## Inferring a tilted optic axis from plate transmission

A free-standing model membrane of a uniaxial semiconductor lies in surroundings of index 1. It is lossless, nonmagnetic and free of dispersion. Its optic axis lies in the plane of incidence $xz$ at an angle $\tau$ from $z$ towards $+x$, and the larger principal permittivity lies along the axis. Find $\varepsilon_\parallel$, $\varepsilon_\perp$ and $\tau$.

### Data

These readings were made for the exercise and rounded. Thickness $d$ = 1000 nm, $\xi=k_x/k_0=\sin\theta$ = 0.7 and order $N$ = 6 are taken as exact.

| Reading, p polarisation | Value | Standard error |
|---|---|---|
| Half-wave reflection zero $\lambda_0$, normal incidence | 678.9 nm | 0.1 nm |
| Same order $\lambda_1$, at $\xi$ | 643.5 nm | 0.1 nm |
| Unwrapped $\Psi=\arg t_{pp}(\xi)-\arg t_{pp}(-\xi)$ at $\lambda_1$ | −1.086 rad | 0.002 rad |

### Forward model

Fields vary as $e^{i(k_xx-\omega t)}$, and $H$ includes the vacuum impedance. Maxwell's equations give $H_z=\xi E_y$ and $E_z=-(\xi H_y+\varepsilon_{zx}E_x)/\varepsilon_{zz}$. Eliminating both leaves Berreman's equation $d\psi/dz=ik_0\Delta\psi$ for $\psi=(E_x,H_y,E_y,-H_x)^T$:

$$\Delta=\begin{pmatrix}m&b&0&0\\c&m&0&0\\0&0&0&1\\0&0&\varepsilon_{yy}-\xi^2&0\end{pmatrix}$$

$$m=-\xi\frac{\varepsilon_{xz}}{\varepsilon_{zz}},\quad b=1-\frac{\xi^2}{\varepsilon_{zz}},\quad c=\varepsilon_{xx}-\frac{\varepsilon_{xz}^2}{\varepsilon_{zz}}$$

The blocks decouple, so $r_{ps}=r_{sp}=0$. The p eigenvalues are $k_z/k_0=m\pm h$ with $h=\sqrt{bc}$. The p block of the transfer matrix $e^{ik_0\Delta d}$ is

$$P=e^{ik_0dm}\left[\cos(k_0dh)\,\mathbf 1+\frac{i\sin(k_0dh)}{h}\begin{pmatrix}0&b\\c&0\end{pmatrix}\right]$$

At $k_0dh=N\pi$, $P$ is a scalar, so $r_{pp}=0$ and $t_{pp}=(-1)^Ne^{ik_0dm}$. Reversing $\xi$ reverses $m$ alone, hence $\Psi=2k_0dm$.

### Inversion

At normal incidence $h=\sqrt c$. With $w=\varepsilon_{zz}$ and $g=\varepsilon_{xz}/\varepsilon_{zz}$,

$$c=\left(\frac{N\lambda_0}{2d}\right)^2,\quad b=\left(\frac{\lambda_1}{\lambda_0}\right)^2,\quad w=\frac{\xi^2}{1-b},\quad g=-\frac{\Psi\lambda_1}{4\pi d\xi}$$

Thus $\varepsilon_{xz}=gw$ and $\varepsilon_{xx}=c+g^2w$. The principal values solve

$$\varepsilon^2-T\varepsilon+cw=0,\qquad T=c+(1+g^2)w$$

The larger root is $\varepsilon_\parallel$, the smaller $\varepsilon_\perp$. The axis follows from

$$\tan2\tau=\frac{2gw}{(1-g^2)w-c}$$

The denominator is positive here, so $|\tau|<45^\circ$.

### Error propagation

Differentiating the data relations gives

$$dc=2c\frac{d\lambda_0}{\lambda_0},\quad dw=\frac{2bw}{1-b}\left(\frac{d\lambda_1}{\lambda_1}-\frac{d\lambda_0}{\lambda_0}\right),\quad dg=g\left(\frac{d\Psi}{\Psi}+\frac{d\lambda_1}{\lambda_1}\right)$$

The factor $2b/(1-b)$ = 17.7 amplifies wavelength errors in $w$. Differentiating the quadratic and the tilt formula, with $S=\varepsilon_\parallel-\varepsilon_\perp$, gives

$$d\varepsilon=\frac{(\varepsilon-w)\,dc+[(1+g^2)\varepsilon-c]\,dw+2gw\varepsilon\,dg}{2\varepsilon-T}$$

$$d\tau=\frac{gw\,dc-gc\,dw+w[(1+g^2)w-c]\,dg}{S^2}$$

Write either result as $dp=p_c\,dc+p_w\,dw+p_g\,dg$. Collecting terms by reading, for independent errors and to first order,

$$\sigma_p^2=\left[\left(2cp_c-\frac{2bw}{1-b}p_w\right)\frac{\sigma_\lambda}{\lambda_0}\right]^2+\left[\left(\frac{2bw}{1-b}p_w+gp_g\right)\frac{\sigma_\lambda}{\lambda_1}\right]^2+\left[gp_g\frac{\sigma_\Psi}{\Psi}\right]^2$$

### Result

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\varepsilon_\parallel$ | 5.003 | 0.016 |
| $\varepsilon_\perp$ | 4.000 | 0.002 |
| $\tau$ | 24.9° | 0.4° |

At $\xi$, the two p waves have $k_z/k_0$ = 1.87 and −1.99. Their unequal magnitudes carry the sign of the tilt. The phase reading contributes less to $\sigma_\tau$ than either wavelength, so sharper wavelength readings improve the tilt most.

The magnitude $|k_z|/k_0$ of each p wave is plotted against $\xi$, with the material parameters held at the inferred $\varepsilon_\parallel$ = 5.003, $\varepsilon_\perp$ = 4.000 and $\tau$ = 24.9°. The two curves meet at normal incidence and separate on either side of it. For $\xi>0$ the wave with $k_z<0$ has the larger magnitude, and reversing $\xi$ exchanges the two.

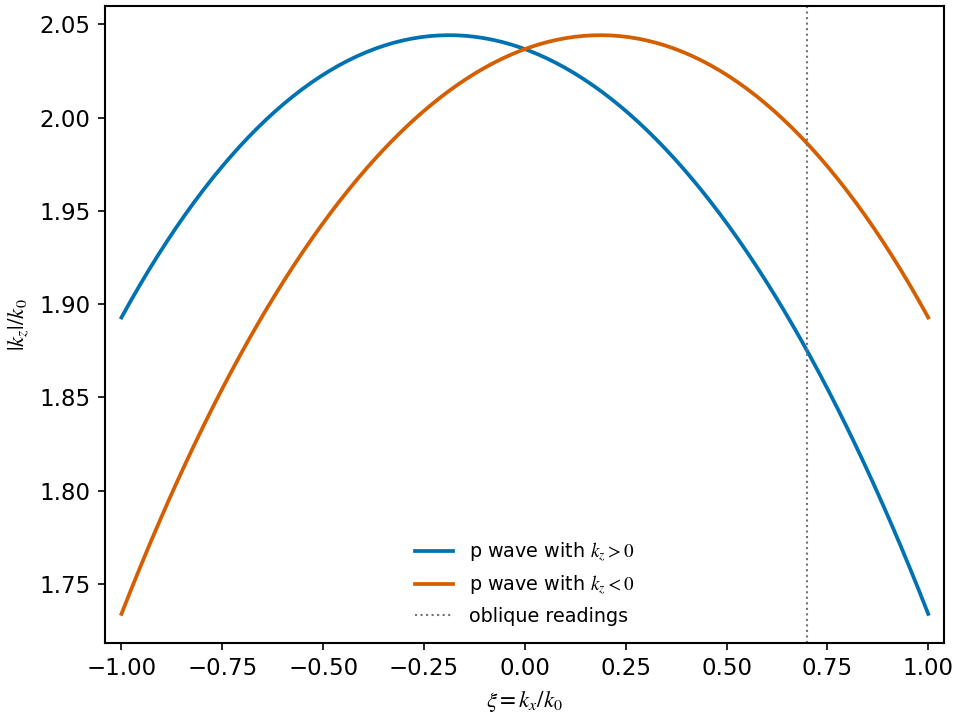

